# Reset noise of a hard-reset sense node

## Problem

A sense node of capacitance $C$ is connected to a reset voltage $V_R$ through a switch of resistance $R$ at temperature $T$. The switch is then opened.

(a) Find the charge on the node as a function of time while the switch is closed.

(b) Find its mean and variance, and their equilibrium values.

(c) Recover the equilibrium variance from the noise spectrum and explain why $R$ drops out.

(d) Recover it from the Boltzmann distribution.

(e) Show that opening the switch preserves this variance.

(f) Express the result in electrons and in volts, and find the reset noise in the difference of two readings.

(g) Evaluate the noise for the 10 fF photodiode of a three-transistor (3T) pixel at 330 K.

## Premises and conventions

Boltzmann's constant is $k$ and the elementary charge is $q>0$. Angle brackets denote an average over an ensemble of identically operated resets. Spectral densities are one-sided: a stationary signal $a(t)$ of zero mean has

$$S_a(f)=2\int_{-\infty}^{\infty}\langle a(t)\,a(t+s)\rangle\,e^{-2\pi\mathrm{i}fs}\,ds,\qquad \langle a^2\rangle=\int_0^\infty S_a(f)\,df .$$

**P1. Node.** The node has a constant capacitance $C$ to ground. Its charge $Q=CV$ is treated as a continuous variable. During the reset, the current through the switch is the sole current into the node.

**P2. Switch.** The switch is a linear conductance $G(t)\ge 0$ between the node and an ideal, noiseless source $V_R$. It conducts in both directions, and $G$ does not depend on the node voltage; this is what *hard reset* means here. For $0\le t\le t_r$ the switch is closed and $G=1/R$. The conductance then falls in a prescribed way, reaches zero at $t_f$ and stays zero. The control electrode of the switch injects no charge.

**P3. Thermal noise.** The switch is at temperature $T$. By Nyquist's theorem in its classical form, valid for $hf\ll kT$ with $h$ Planck's constant, a conductance $G$ has in parallel with it a Gaussian noise current $I_n$ of zero mean and spectral density $S_I=4kTG$. The model takes this density to be white at all frequencies and to follow the instantaneous conductance:

$$\langle I_n(t)\,I_n(t')\rangle=2kT\,G(t)\,\delta(t-t'). \tag{1}$$

For constant $G$, inserting (1) in the definition of the one-sided density returns $4kTG$, which fixes the factor 2.

**P4. Initial state.** The charge at the start of a reset has a finite mean and variance and is uncorrelated with the noise current at later times.

## Solution

### (a) Charge during the reset

Charge conservation at the node equates the rate of change of $Q$ to the sum of the ohmic current and the noise current:

$$\frac{dQ}{dt}=G(t)\,(V_R-V)+I_n(t).$$

Define the deviation from the nominal reset charge, $x=Q-CV_R$. Since $V_R-V=-x/C$ and $CV_R$ is constant,

$$\frac{dx}{dt}=-\frac{G(t)}{C}\,x+I_n(t). \tag{2}$$

With the switch closed, $G/C=1/\tau$, where $\tau=RC$. Multiplying (2) by the integrating factor $e^{t/\tau}$ gives

$$\frac{d}{dt}\left(x\,e^{t/\tau}\right)=e^{t/\tau}I_n(t).$$

Integration from $0$ to $t$, with $x(0)=x_0$, yields

$$x(t)=x_0\,e^{-t/\tau}+\int_0^t e^{-(t-s)/\tau}\,I_n(s)\,ds. \tag{3}$$

The first term is what remains of the initial charge. The second is the charge delivered by the noise current, each contribution having decayed since the time $s$ at which it arrived.

### (b) Mean and variance

Let $m(t)$ and $\sigma_Q^2(t)$ be the mean and variance of $x$, with initial values $m_0$ and $\sigma_0^2$. Because $x$ and $Q$ differ by a constant, $\sigma_Q^2$ is also the variance of $Q$. Averaging (3) with $\langle I_n\rangle=0$ gives

$$m(t)=m_0\,e^{-t/\tau}. \tag{4}$$

Subtract (4) from (3), square and average. The cross term contains $\langle(x_0-m_0)I_n(s)\rangle$, which vanishes by P4. What remains is

$$\sigma_Q^2(t)=\sigma_0^2\,e^{-2t/\tau}+\int_0^t\!\!\int_0^t e^{-(t-s)/\tau}\,e^{-(t-s')/\tau}\,\langle I_n(s)I_n(s')\rangle\,ds'\,ds .$$

By (1), the integral over $s'$ sets $s'=s$, and the double integral becomes

$$\frac{2kT}{R}\int_0^t e^{-2(t-s)/\tau}\,ds=\frac{2kT}{R}\cdot\frac{\tau}{2}\left(1-e^{-2t/\tau}\right)=kTC\left(1-e^{-2t/\tau}\right).$$

The last step uses $\tau/R=C$. Collecting terms,

$$\sigma_Q^2(t)=kTC+\left(\sigma_0^2-kTC\right)e^{-2t/\tau}. \tag{5}$$

Reset to equilibrium is the limit $t/\tau\to\infty$, in which (4) and (5) give

$$m\to0,\qquad \sigma_Q^2\to kTC. \tag{6}$$

The limit contains neither the initial state nor $R$. The resistance sets the rate of approach: the mean relaxes with time constant $\tau$ and the variance with time constant $\tau/2$.

### (c) Derivation from the spectrum

Keep the switch closed, so that $x$ becomes stationary. For a Fourier component proportional to $e^{2\pi\mathrm{i}ft}$, equation (2) reads $(2\pi\mathrm{i}f+1/\tau)\,\tilde x=\tilde I_n$. The transfer function from current to charge is therefore

$$H(f)=\frac{\tau}{1+2\pi\mathrm{i}f\tau}.$$

A linear time-invariant system multiplies a spectral density by $|H|^2$. With $S_I=4kT/R$ and $\tau=RC$,

$$S_Q(f)=\frac{4kTRC^2}{1+(2\pi f\tau)^2},\qquad S_V(f)=\frac{S_Q(f)}{C^2}=\frac{4kTR}{1+(2\pi f\tau)^2}. \tag{7}$$

The voltage spectrum has the low-frequency value $S_V(0)=4kTR$ and falls to half of it at $f_c=1/(2\pi\tau)$. Define the noise bandwidth $B$ as the width of a flat spectrum of height $S_V(0)$ with the same area. The substitution $u=2\pi f\tau$ gives

$$B=\int_0^\infty\frac{df}{1+(2\pi f\tau)^2}=\frac{1}{2\pi\tau}\Big[\arctan u\Big]_0^\infty=\frac{1}{4RC}. \tag{8}$$

Hence

$$\sigma_V^2=S_V(0)\,B=4kTR\cdot\frac{1}{4RC}=\frac{kT}{C},\qquad \sigma_Q^2=C^2\sigma_V^2=kTC, \tag{9}$$

in agreement with (6). Increasing $R$ raises the height of the spectrum and narrows its width by the same factor, so the area is unchanged.

### (d) Derivation from the Boltzmann distribution

With the switch closed, the node exchanges charge with the source and energy with the switch, which acts as a heat bath at temperature $T$. When the source has supplied a charge $Q$, the capacitor stores $Q^2/2C$ and the energy of the source has fallen by $V_RQ$. Completing the square, the energy of the two together is

$$U=\frac{Q^2}{2C}-V_RQ=\frac{x^2}{2C}-\frac{CV_R^2}{2}.$$

In equilibrium the probability density of the classical variable $x$ is proportional to $e^{-U/kT}$. The constant term in $U$ cancels on normalisation, leaving

$$p(x)=\frac{1}{\sqrt{2\pi kTC}}\exp\left(-\frac{x^2}{2kTC}\right). \tag{10}$$

This is a Gaussian of zero mean, with second moment

$$\langle x^2\rangle=\int_{-\infty}^{\infty}x^2\,p(x)\,dx=kTC .$$

Equivalently, $\langle x^2\rangle/2C=kT/2$, the equipartition value for one quadratic degree of freedom. The resistance cannot appear in (10), because it does not appear in $U$.

### (e) Opening the switch

Parts (b) to (d) describe a closed switch. During the turn-off its resistance passes through all values from $R$ to infinity, so (2) has to be solved with a time-dependent $G$. Define

$$\theta(t)=\frac1C\int_{t_r}^{t}G(s)\,ds .$$

The integrating factor is now $e^{\theta(t)}$, and the steps that led to (3) give

$$x(t)=x(t_r)\,e^{-\theta(t)}+\int_{t_r}^{t}e^{-[\theta(t)-\theta(s)]}\,I_n(s)\,ds. \tag{11}$$

The value $x(t_r)$ depends on $x_0$ and on the noise before $t_r$. By P4 and (1), it is uncorrelated with the noise after $t_r$. The variances of the two terms in (11) therefore add:

$$\sigma_Q^2(t)=\sigma_Q^2(t_r)\,e^{-2\theta(t)}+2kT\int_{t_r}^{t}G(s)\,e^{-2[\theta(t)-\theta(s)]}\,ds .$$

Since $G(s)\,ds=C\,d\theta$, the last term equals

$$2kTC\int_0^{\theta(t)}e^{-2[\theta(t)-\theta']}\,d\theta'=kTC\left(1-e^{-2\theta(t)}\right).$$

It follows that

$$\sigma_Q^2(t)-kTC=\left[\sigma_Q^2(t_r)-kTC\right]e^{-2\theta(t)}. \tag{12}$$

If the variance is $kTC$ at $t_r$, the right-hand side is zero throughout the turn-off, whatever the shape or duration of $G(t)$. The damping in (2) and the noise strength in (1) are both proportional to $G$, so they stay in balance as $G$ falls.

For $t\ge t_f$ both the conductance and its noise current vanish. Then $dx/dt=0$, and the node keeps the value $x(t_f)$. This value is constant in time after one reset but varies from one reset to the next. Combining (4), (5), (11) and (12), its mean and variance are

$$m_f=m_0\,e^{-\Theta},\qquad \sigma_f^2=kTC+\left(\sigma_0^2-kTC\right)e^{-2\Theta}, \tag{13}$$

where

$$\Theta=\frac{t_r}{RC}+\theta(t_f)\ \ge\ \frac{t_r}{RC}.$$

### (f) Noise in electrons and volts

For a reset to equilibrium, $\Theta\to\infty$, equation (13) gives $\sigma_f^2=kTC$. A charge deviation $x$ corresponds to $-x/q$ excess electrons and to a voltage deviation $x/C$. Under P1 to P4, the frozen rms noise in charge, electron number and voltage is therefore

$$\boxed{\;\sigma_Q=\sqrt{kTC},\qquad \sigma_N=\frac{\sqrt{kTC}}{q},\qquad \sigma_V=\sqrt{\frac{kT}{C}}\;} \tag{14}$$

**whatever the switch resistance.** Reducing $C$ lowers the noise in electrons and raises it in volts. The two are related by the conversion gain $q/C$, as $\sigma_V=(q/C)\,\sigma_N$.

To isolate the reset contribution to a difference of readings, take the readings to be noiseless and let a fixed number $N_s$ of electrons be collected during the exposure. A first reset leaves a deviation $x_1$ of variance $kTC$, and the exposure changes it to $x_1-qN_s$.

*Readings that share a reset.* If the node is read just after the reset and again after the exposure, the charge difference is $x_1-(x_1-qN_s)=qN_s$. The reset noise cancels.

*Readings separated by a reset.* If the node is read after the exposure, reset, and read again, then by (3) and (11) the second reading is

$$x_2=e^{-\Theta}(x_1-qN_s)+w .$$

Here $w$ is the noise charge from the second reset. It is uncorrelated with $x_1$, and (13) with $\sigma_0=0$ gives its variance as $kTC(1-e^{-2\Theta})$. The difference of the readings is

$$D=x_2-(x_1-qN_s)=\left(1-e^{-\Theta}\right)(qN_s-x_1)+w,$$

and its variance is

$$\sigma_D^2=kTC\left[\left(1-e^{-\Theta}\right)^2+1-e^{-2\Theta}\right]=2kTC\left(1-e^{-\Theta}\right). \tag{15}$$

For a reset to equilibrium this tends to $2kTC$, or $\sqrt2\,\sigma_N$ electrons rms.

### (g) Numerical illustration

In a 3T pixel the photodiode is itself the sense node. Take $C$ = 10 fF as the total node capacitance and $T$ = 330 K. Then $kT$ = 4.56 × 10⁻²¹ J, and (14) gives

- an rms charge $\sigma_Q$ = 6.75 × 10⁻¹⁸ C,
- an rms voltage $\sigma_V$ = 675 µV,
- an rms electron number $\sigma_N$ = 42.1,

with a conversion gain $q/C$ = 16.0 µV per electron.

The table evaluates (8) and (9) for a model switch with three assumed resistances.

| $R$ (kΩ) | $\tau$ (ns) | $S_V(0)$ (V²/Hz) | $B$ (GHz) | $C\sqrt{S_V(0)B}/q$ (electrons) |
|---|---|---|---|---|
| 1 | 0.0100 | 1.82 × 10⁻¹⁷ | 25 | 42.1 |
| 10 | 0.100 | 1.82 × 10⁻¹⁶ | 2.50 | 42.1 |
| 100 | 1 | 1.82 × 10⁻¹⁵ | 0.250 | 42.1 |

The fastest switch has $hf_c/kT$ = 0.0023, so the classical condition in P3 is met at the corner frequency in all three cases.

The three switches put their noise at different frequencies but give the same total. The figure shows $fS_V(f)$ from (7) at $C$ = 10 fF and $T$ = 330 K on a logarithmic frequency axis, so that the area under each curve measures the variance, $\sigma_V^2=\int fS_V\,d(\ln f)$. Increasing $R$ moves the peak at $f_c=1/(2\pi RC)$ to lower frequency without changing its shape or its height $kT/(\pi C)$, and the area remains $kT/C$.

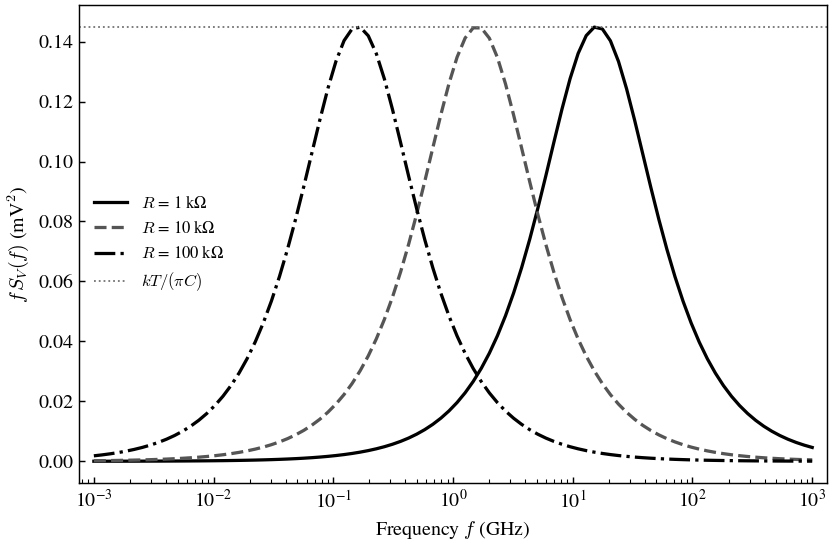

To check that equilibrium is reached, assume a reset time $t_r$ = 20 ns and a sharply defined starting voltage ($\sigma_0=0$) that lies an assumed 1 V below $V_R$. The initial offset $|m_0|/q$ is then 6.24 × 10⁴ electrons. For the slowest switch of the model, $t_r/RC$ = 20. By (13), the remaining mean offset is at most 1.3 × 10⁻⁴ electrons, and the variance falls short of $kTC$ by a fraction of at most 4.2 × 10⁻¹⁸.

For each of the three switches, one reset therefore freezes in **42.1 electrons rms**, or **675 µV rms**. By (15), the difference of two readings separated by a reset carries **59.6 electrons rms**.